# Repeated draws from a trimethylaluminium headspace

**The model.** One well-mixed headspace of volume $V_h$ sits above liquid trimethylaluminium. To dose, a valve joins it to an evacuated volume $V_d$; the pressures equalise and the valve closes. $V_d$ is emptied before the next pulse.

The premises are an isothermal ideal gas of fixed molecular composition, a constant vapour pressure $P_v$, and no evaporation during the brief equalisation. While the valve is closed, for a time $t_{\text{off}}$, the headspace refills by

$$\frac{dP}{dt}=\frac{P_v-P}{T_r}.$$

The assumed parameters are $P_v=$ 1000 Pa, $V_h=$ 80 cm³, $V_d=$ 20 cm³ and $T_r=$ 1 s. The closed time is set to $t_{\text{off}}=$ 2 s. Refill is rapid in the sense $T_r<t_{\text{off}}$.

## Step 1: one draw

**Predict:** what fraction of the vapour leaves the headspace?

The amount of gas is conserved, so $PV_h=P'(V_h+V_d)$. Hence

$$P'=(1-f)P,\qquad f=\frac{V_d}{V_h+V_d}=0.200.$$

## Step 2: one refill

**Predict:** which quantity shrinks by a fixed factor, the pressure or the deficit $P_v-P$?

The deficit does. The refill equation multiplies it by

$$r=e^{-t_{\text{off}}/T_r}=0.135.$$

Let $P_n$ be the pressure just before pulse $n$. Then $P_v-P_{n+1}=r\,[P_v-(1-f)P_n]$, or

$$P_{n+1}=(1-r)P_v+(1-f)r\,P_n.$$

## Step 3: the repeating cycle

**Predict:** what must hold once every cycle looks the same?

The starting pressure must reproduce itself. Setting $P_{n+1}=P_n=P_c$ gives

$$P_c=P_v\,\frac{1-r}{1-(1-f)r}.$$

Inserting the volumes gives the model's own closed form:

$$P_c=P_v\,\frac{(V_h+V_d)(1-r)}{V_h(1-r)+V_d}=969.65\ \text{Pa}.$$

## Step 4: the approach

Subtracting the fixed-point equation from the recurrence leaves $P_{n+1}-P_c=q\,(P_n-P_c)$, with $q=(1-f)r=$ 0.108. For a source that starts full, $P_1=P_v$, so

$$P_n=P_c+(P_v-P_c)\,q^{\,n-1}.$$

Since $0<q<1$, the sequence converges to $P_c$.

**Predict** $P_2$ before reading the table. The middle column applies draw and refill in turn; the last uses the closed form.

| Pulse $n$ | Step by step (Pa) | Closed form (Pa) |
|---|---|---|
| 1 | 1000.00 | 1000.00 |
| 2 | 972.93 | 972.93 |
| 3 | 970.00 | 970.00 |
| 4 | 969.69 | 969.69 |

Each draw removes an amount proportional to its starting pressure. The settled dose is therefore 97.0 % of the first.

## Step 5: compare with the general statement

The formulas for $P_c$ and $q$ in terms of $f$ and $r$ follow from two facts alone: a draw removes a fixed fraction $f$, and the deficit relaxes by a fixed factor $r$. Any source with these two properties obeys them. The two-volume model supplies $f=V_d/(V_h+V_d)$ and $r=e^{-t_{\text{off}}/T_r}$, and so agrees with the general statement identically.

**Last prediction:** if $t_{\text{off}}$ is halved, does the settled deficit double?

The deficit is

$$P_v-P_c=P_v\,\frac{fr}{1-(1-f)r}.$$

Halving $t_{\text{off}}$ replaces $r$ by $\sqrt r$. The deficit rises from 30.4 Pa to 104 Pa, which is more than double.

Step 5 ends with this comparison, drawn here as the settled deficit $P_v-P_c$ on a logarithmic scale against the closed time $t_{\text{off}}$, with $P_v=$ 1000 Pa, $V_h=$ 80 cm³, $V_d=$ 20 cm³ and $T_r=$ 1 s held fixed. At the halved closed time the curve lies above the horizontal line, which marks twice the deficit at $t_{\text{off}}=$ 2 s.

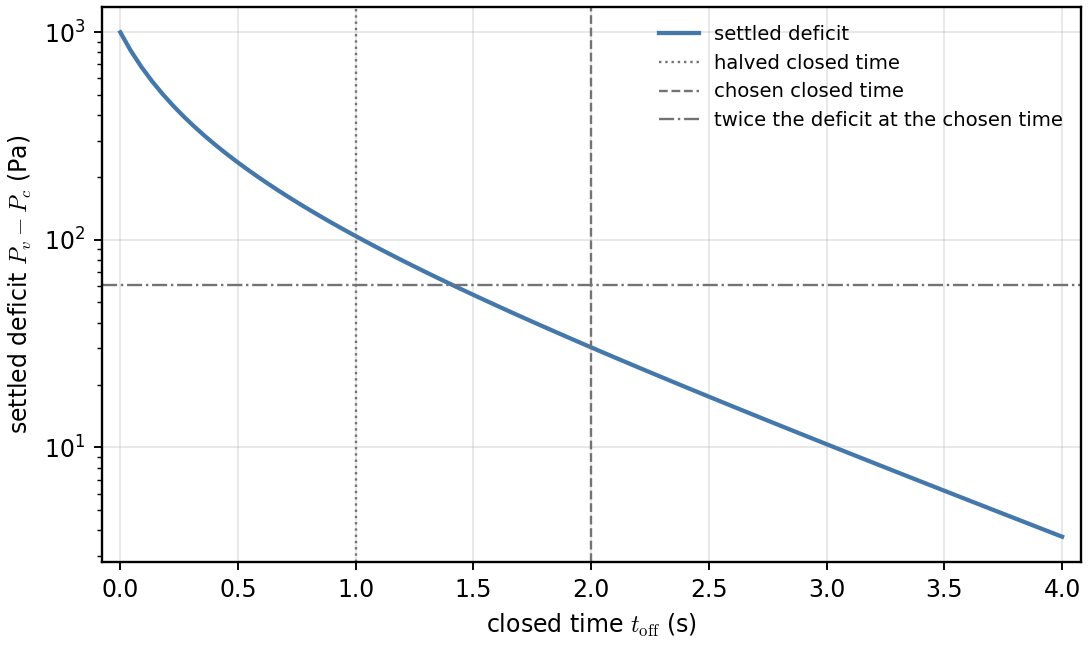

